# Appendix: Jost functions, the S-matrix and bound-state zeros

## 1. Premises and conventions

A particle of mass $m$ moves in a real central potential $V(r)$. For $l=0$ the radial function $u(r)=r\psi(r)$ obeys

$$u''(r)=[U(r)-k^2]\,u(r),\qquad U=\frac{2mV}{\hbar^2},\qquad E=\frac{\hbar^2k^2}{2m}. \tag{1}$$

A prime denotes $d/dr$. The potential is continuous for $r>0$ and satisfies

$$Q(r)=\int_r^\infty s\,|U(s)|\,ds,\qquad Q(0)<\infty. \tag{2}$$

The Wronskian is $W[u,v]=uv'-u'v$. For two solutions of (1) at the same $k^2$ it is independent of $r$, and it vanishes if and only if they are linearly dependent.

Two solutions are fixed by their boundary behaviour:

- the regular solution $\varphi(k,r)$, with $\varphi(k,0)=0$ and $\varphi'(k,0)=1$;
- the Jost solution $f(k,r)$, with $e^{-ikr}f(k,r)\to1$ as $r\to\infty$.

The Jost function is $F(k)=f(k,0)$. With this sign convention, the upper half of the $k$ plane is the domain in which $f$ decays.

## 2. Existence and analyticity

**Jost solution.** Write $f=e^{ikr}\chi$. Equation (1) and the condition at infinity follow from

$$\chi(k,r)=1+\int_r^\infty D(k,s-r)\,U(s)\,\chi(k,s)\,ds,\qquad D(k,t)=\int_0^t e^{2ik\tau}d\tau=\frac{e^{ikt}\sin kt}{k}. \tag{3}$$

To verify this, differentiate once. Since $D(k,0)=0$,

$$\chi'(k,r)=-\int_r^\infty e^{2ik(s-r)}U(s)\chi(k,s)\,ds. \tag{4}$$

A second differentiation gives $\chi''=U\chi-2ik\chi'$, which is (1) for $f=e^{ikr}\chi$.

Solve (3) by iteration, $\chi=\sum_n\chi_n$ with $\chi_0=1$. For $\operatorname{Im}k\ge0$ the integrand of $D$ has modulus at most 1, so $|D(k,s-r)|\le s-r\le s$. Suppose $|\chi_n|\le Q^n/n!$. Because $Q'=-r|U|$,

$$|\chi_{n+1}(k,r)|\le\int_r^\infty s|U(s)|\frac{Q(s)^n}{n!}\,ds=\frac{Q(r)^{n+1}}{(n+1)!}.$$

The bound holds for $n=0$, hence for all $n$. The series converges uniformly in $k$ and $r$, and $|\chi|\le e^{Q(0)}$. Each term is analytic for $\operatorname{Im}k>0$ and continuous for $\operatorname{Im}k\ge0$, so $f(k,r)$ and $F(k)$ have the same properties.

Equation (4) also gives $|\chi'|\le e^{Q(0)}P(r)$ with $P(r)=\int_r^\infty|U|\,ds$. Here $P(r)\to0$ as $r\to\infty$. Moreover $rP(r)\to0$ as $r\to0$ by dominated convergence, because the integrand $r|U(s)|$ on $s>r$ is bounded by $s|U(s)|$. Therefore

$$r f'(k,r)\to0\quad(r\to0). \tag{5}$$

**Regular solution.** It satisfies

$$\varphi(k,r)=\frac{\sin kr}{k}+\int_0^r\frac{\sin k(r-s)}{k}\,U(s)\varphi(k,s)\,ds.$$

With $|\sin kt/k|\le t\,e^{|\operatorname{Im}k|t}$, the same iteration bounds the $n$th term by $r\,e^{|\operatorname{Im}k|r}\left(\int_0^r s|U|ds\right)^n/n!$. The series converges, $\varphi=O(r)$, and its derivative tends to 1 at the origin. Each term is even in $k$ and real for real $k^2$, and so is $\varphi$.

**Reflection symmetry.** The kernel obeys $D(-k^*,t)^*=D(k,t)$. Since $U$ is real, every iterate inherits this relation, and

$$F(-k^*)^*=F(k)\qquad(\operatorname{Im}k\ge0). \tag{6}$$

On the real axis this reads $F(-k)=F(k)^*$. On the positive imaginary axis $f$ and $F$ are real.

## 3. The regular solution in terms of Jost solutions

Evaluate $W[f(k,\cdot),\varphi]$ at $r\to0$. The first product tends to $F(k)$. The second vanishes by (5) and $\varphi=O(r)$. Hence

$$W[f(k,\cdot),\varphi]=F(k). \tag{7}$$

Now let $k$ be real and nonzero. Evaluation at infinity gives

$$W[f(k,\cdot),f(-k,\cdot)]=e^{ikr}(-ik)e^{-ikr}-ik\,e^{ikr}e^{-ikr}=-2ik\neq0.$$

The two Jost solutions are therefore independent, and $\varphi=A\,f(k,r)+B\,f(-k,r)$. Taking Wronskians with $f(k,\cdot)$ and $f(-k,\cdot)$ gives

$$F(k)=-2ik\,B,\qquad F(-k)=2ik\,A.$$

Solving for $A$ and $B$,

$$\boxed{\varphi(k,r)=\frac{i}{2k}\left[F(k)f(-k,r)-F(-k)f(k,r)\right]} \tag{8}$$

For $U=0$ one has $F=1$, and (8) reduces to $\sin(kr)/k$.

The Jost function has no zero at real $k\ne0$. If $F(k)$ vanished there, (6) would give $F(-k)=0$, and (8) would give $\varphi=0$, contradicting $\varphi'(k,0)=1$.

## 4. S-matrix, phase shift and density at the origin

Define $S(k)$ through the asymptotic form $u\propto e^{-ikr}-S(k)e^{ikr}$, so that $S=1$ without a potential. From (8), for real $k\neq0$,

$$\boxed{S(k)=\frac{F(-k)}{F(k)}=\frac{F(k)^*}{F(k)}} \tag{9}$$

Thus $|S|=1$. For $k>0$ write $F(k)=|F(k)|e^{-i\delta(k)}$. Then

$$S=e^{2i\delta},\qquad \delta=-\arg F(k)\pmod\pi. \tag{10}$$

Inserting the same form in (8) gives

$$\varphi(k,r)\to\frac{|F(k)|}{k}\sin(kr+\delta)\qquad(r\to\infty). \tag{11}$$

The solution with unit asymptotic amplitude is $u=k\varphi/|F(k)|$. Near the origin it behaves as $kr/|F(k)|$, while the free wave $\sin kr$ behaves as $kr$. Since the density is $|u/r|^2$,

$$\boxed{\frac{|\psi(0)|^2}{|\psi_{\rm free}(0)|^2}=\frac{1}{|F(k)|^2}} \tag{12}$$

This factor is an enhancement for $|F|<1$ and a reduction for $|F|>1$.

## 5. Zeros in the upper half-plane

A bound state is a square-integrable regular solution. Every complex $k^2$ is represented by some $k$ with $\operatorname{Im}k\ge0$.

**A zero gives a bound state.** Let $F(k_0)=0$ with $\operatorname{Im}k_0>0$. By (7), $\varphi=c\,f(k_0,r)$ with $c\ne0$. The right side decays as $e^{-r\operatorname{Im}k_0}$, so $\varphi$ is square integrable.

**A bound state gives a zero.** Let $\varphi$ be square integrable for some $k$ with $\operatorname{Im}k\ge0$. Integrate (7) over an interval of unit length, in any fixed length unit, and integrate the term $f\varphi'$ by parts:

$$F(k)=\Big[f\varphi\Big]_{\rho}^{\rho+1}-2\int_{\rho}^{\rho+1}f'\varphi\,dr.$$

For large $r$ both $f$ and $f'$ are bounded. Since $|\varphi(\rho)|^2+|\varphi(\rho+1)|^2$ is integrable in $\rho$, there is a sequence $\rho\to\infty$ along which both endpoint values tend to zero. The integral tends to zero by the Cauchy–Schwarz inequality. Hence $F(k)=0$.

If this $k$ were real, (7) would make $\varphi$ proportional to $f(k,r)$, whose modulus tends to 1, contradicting square integrability. Bound states therefore correspond one to one to zeros with $\operatorname{Im}k>0$.

**The zeros lie on the imaginary axis.** At a zero $k_0$, equation (1) and its complex conjugate give

$$\frac{d}{dr}\left(\varphi^*\varphi'-\varphi^{*\prime}\varphi\right)=(k_0^{*2}-k_0^2)|\varphi|^2.$$

The bracket vanishes at $r=0$ and at infinity. Integration gives $k_0^{*2}=k_0^2$, that is $\operatorname{Re}k_0\operatorname{Im}k_0=0$. Since $\operatorname{Im}k_0>0$,

$$k_0=i\kappa,\qquad E=-\frac{\hbar^2\kappa^2}{2m},\qquad\kappa>0. \tag{13}$$

**The zeros are simple.** Let a dot denote $\partial/\partial k$. Differentiating (1) gives $\dot f''=(U-k^2)\dot f-2kf$, so

$$\frac{d}{dr}\left(f\dot f'-f'\dot f\right)=-2kf^2. \tag{14}$$

Set $k=i\kappa$ and integrate from 0 to infinity. Cauchy's formula on a small circle around $i\kappa$ within the upper half-plane expresses $\dot f$ and $\dot f'$ through $f$ and $f'$. They consequently decay exponentially at infinity, and $r\dot f'\to0$ at the origin. Since $f=\varphi/c=O(r)$, the product $f\dot f'$ vanishes at the origin. What remains is

$$f'(i\kappa,0)\,\dot F(i\kappa)=-2i\kappa\int_0^\infty f(i\kappa,r)^2dr. \tag{15}$$

The function $f(i\kappa,r)$ is real and not identically zero, so the right side is nonzero. Hence $\dot F(i\kappa)\neq0$, and the zero is simple.

**Repulsive potentials.** Let $U\ge0$. At $k=i\kappa$ the kernel $D(i\kappa,t)=\int_0^te^{-2\kappa\tau}d\tau$ is nonnegative, so every iterate of (3) is nonnegative. Therefore

$$F(i\kappa)\ge1\qquad(U\ge0,\ \kappa>0), \tag{16}$$

and there is no bound state.

## 6. A solvable screened charge

Consider

$$U(r)=\frac{g}{a^2}\,\frac{1}{e^{r/a}-1},\qquad a>0,\quad g\ \text{real}. \tag{17}$$

Near the origin $U\simeq g/(ar)$, and for $r\gg a$ it decays exponentially, so (2) holds. Put $x=e^{-r/a}$ and $p=ka$. With $d/dr=-(x/a)\,d/dx$, the equation $\chi''+2ik\chi'=U\chi$ becomes

$$x(1-x)\chi_{xx}+(1-2ip)(1-x)\chi_x-g\chi=0. \tag{18}$$

The condition at infinity is $\chi=1$ at $x=0$. Inserting $\chi=\sum_nc_nx^n$ with $c_0=1$ gives

$$c_{n+1}=\frac{n^2-2ipn+g}{(n+1)(n+1-2ip)}\,c_n. \tag{19}$$

For $\operatorname{Im}k\ge0$ no denominator vanishes. This series is the Jost solution: its Wronskian with $f$ tends to zero at infinity, so the two are proportional, and their common normalisation makes the factor 1.

Define

$$P_N=\prod_{n=1}^N\left[1+\frac{g}{n(n-2ip)}\right],\qquad P_0=1.$$

Writing (19) as a product gives $c_N=gP_{N-1}/[N(N-2ip)]=P_N-P_{N-1}$ for $N\ge1$. The partial sums telescope to $\sum_{n=0}^Nc_n=P_N$. The products $P_N$ are bounded because $\sum_n|g/[n(n-2ip)]|$ converges. Thus $\sum_n|c_n|$ converges, and $\chi$ is continuous up to $x=1$, the point $r=0$. Hence

$$F(k)=\prod_{n=1}^\infty\left[1+\frac{g}{n(n-2ika)}\right]. \tag{20}$$

**Attractive sign.** For $g=-G$ with $G>0$, a factor vanishes at $k=i\kappa_n$ when

$$\kappa_n=\frac{G-n^2}{2na},\qquad n^2<G. \tag{21}$$

For $G>1$ and $n=1$, the series terminates: $f=e^{-\kappa_1r}(1-e^{-r/a})$. Then $f'(i\kappa_1,0)=1/a$ and

$$\int_0^\infty f^2dr=\frac{2a}{(G-1)G(G+1)}.$$

The derivative of the first factor in (20) is $-2ia/G$. At this $k$ the others are $(n-1)(n+G)/[n(n-1+G)]$, with telescoping product $1/(1+G)$. So $\dot F=-2ia/[G(G+1)]$, and both sides of (15) equal $-2i/[G(G+1)]$.

**Repulsive sign.** Let $g>0$ and $k>0$. The squared modulus of each factor in (20) is

$$\frac{(n^2+g)^2+4p^2n^2}{n^2(n^2+4p^2)}>1.$$

Thus $|F|>1$, and the density at the origin is reduced. To sum the phase, set

$$s_\pm=\sqrt{p^2+g}\pm p,\qquad s_+s_-=g,\qquad s_+-s_-=2p. \tag{22}$$

Then $n^2-2ipn+g=(n+is_-)(n-is_+)$. Weierstrass's product for $1/\Gamma(1+z)$ gives

$$F(k)=\frac{\Gamma(1-2ip)}{\Gamma(1+is_-)\,\Gamma(1-is_+)}, \tag{23}$$

the exponential factors cancelling because $is_--is_+=-2ip$. With the branch of $\ln\Gamma$ that is real on the positive real axis,

$$\delta=\operatorname{Im}\left[\ln\Gamma(1+2ip)+\ln\Gamma(1+is_-)-\ln\Gamma(1+is_+)\right]. \tag{24}$$

This choice vanishes as $k\to0$. From $|\Gamma(1+iy)|^2=\pi y/\sinh\pi y$ for real $y$,

$$\frac1{|F(k)|^2}=\frac{\pi g}{2p}\,\frac{\sinh2\pi p}{\sinh\pi s_+\,\sinh\pi s_-}. \tag{25}$$

**Poles of $S$ and bound states.** Formula (20) continues $F(-k)$ into the upper half-plane as a meromorphic function. Its $n=1$ factor, $1+g/(1+2ika)$, has a pole at $k=i/(2a)$. There the factors with $n\ge2$ equal $1+g/[n(n-1)]$, and $F(k)$ is finite and at least 1. So $S$ has a pole at $k=i/(2a)$, although (16) excludes every bound state. The bound states are identified by the zeros of $F(k)$; a pole of the continued $S$ does not suffice.

## 7. Illustration: an electron repelled by a charged acceptor

The model is a doped semiconductor with one isotropic parabolic conduction band. An electron scatters from a fixed, singly negative acceptor. The assumed parameters are an effective mass of 0.2 $m_e$, a relative permittivity $\varepsilon_r$ of 10 and a screening length $a$ of 5 nm. The screened repulsion is assumed to be

$$V(r)=\frac{q_e^2}{4\pi\varepsilon_r\varepsilon_0a}\,\frac1{e^{r/a}-1},$$

where $q_e$ is the elementary charge. As $r\to0$ it approaches the Coulomb repulsion $q_e^2/(4\pi\varepsilon_r\varepsilon_0r)$. Comparison with (17) gives

$$g=\frac{2a}{a_B},\qquad a_B=\frac{4\pi\varepsilon_r\varepsilon_0\hbar^2}{m q_e^2}.$$

For a kinetic energy of 25 meV above the band edge, the steps are as follows.

| Quantity | Value |
|---|---|
| $a_B$ | 2.65 nm |
| $g$ | 3.78 |
| $k=\sqrt{2mE}/\hbar$ | 0.362 nm$^{-1}$ |
| $p=ka$ | 1.81 |
| $s_+$ | 4.47 |
| $s_-$ | 0.846 |
| $\delta$ from (24) | −1.49 rad |
| $\lvert F(k)\rvert$ from (25) | 5.55 |
| $1/\lvert F(k)\rvert^2$ | 0.0324 |

The s-wave density at the acceptor is 3.24 percent of the free-wave density. The pole of $S$ at $k=i/(2a)$ corresponds to an energy of −1.90 meV, but the model has no bound level there, since $F$ has no zero in the upper half-plane.

The effect of screening follows from (25). Let $a\to\infty$ at fixed $k$ and $a_B$, and put $\eta=1/(ka_B)=g/(2p)$. Then $s_-\to\eta$ and $s_+-2p\to\eta$, so

$$\frac1{|F(k)|^2}\to\pi\eta\,\frac{e^{-\pi\eta}}{\sinh\pi\eta}=\frac{2\pi\eta}{e^{2\pi\eta}-1}.$$

For the same energy, mass and permittivity this limit is 0.00934. The screened model therefore leaves a density at the acceptor that is 3.47 times the value in the unscreened limit.

The screened density ratio (25) is compared with its unscreened limit as the screening length $a$ varies, with the energy fixed at 25 meV, the effective mass at 0.2 $m_e$ and the relative permittivity at 10. The ratio falls as $a$ grows and approaches the limit from above, so stronger screening leaves a higher density at the acceptor.

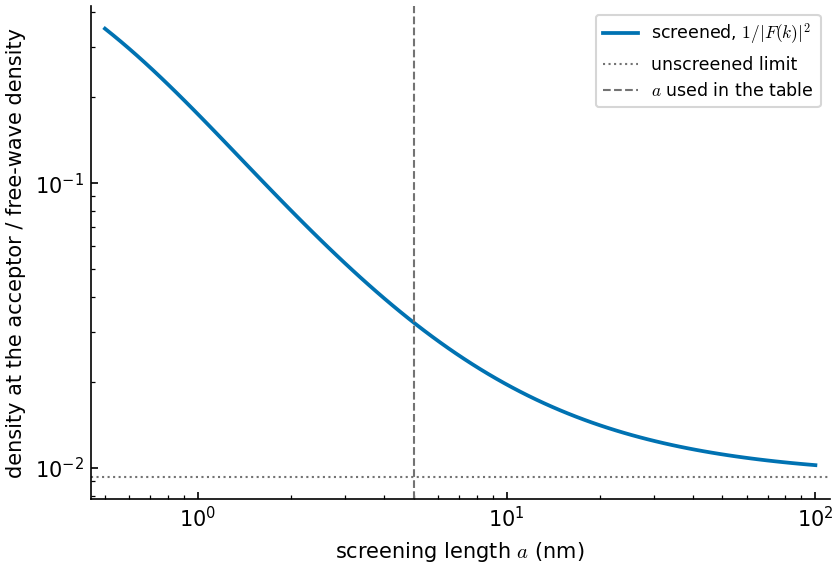

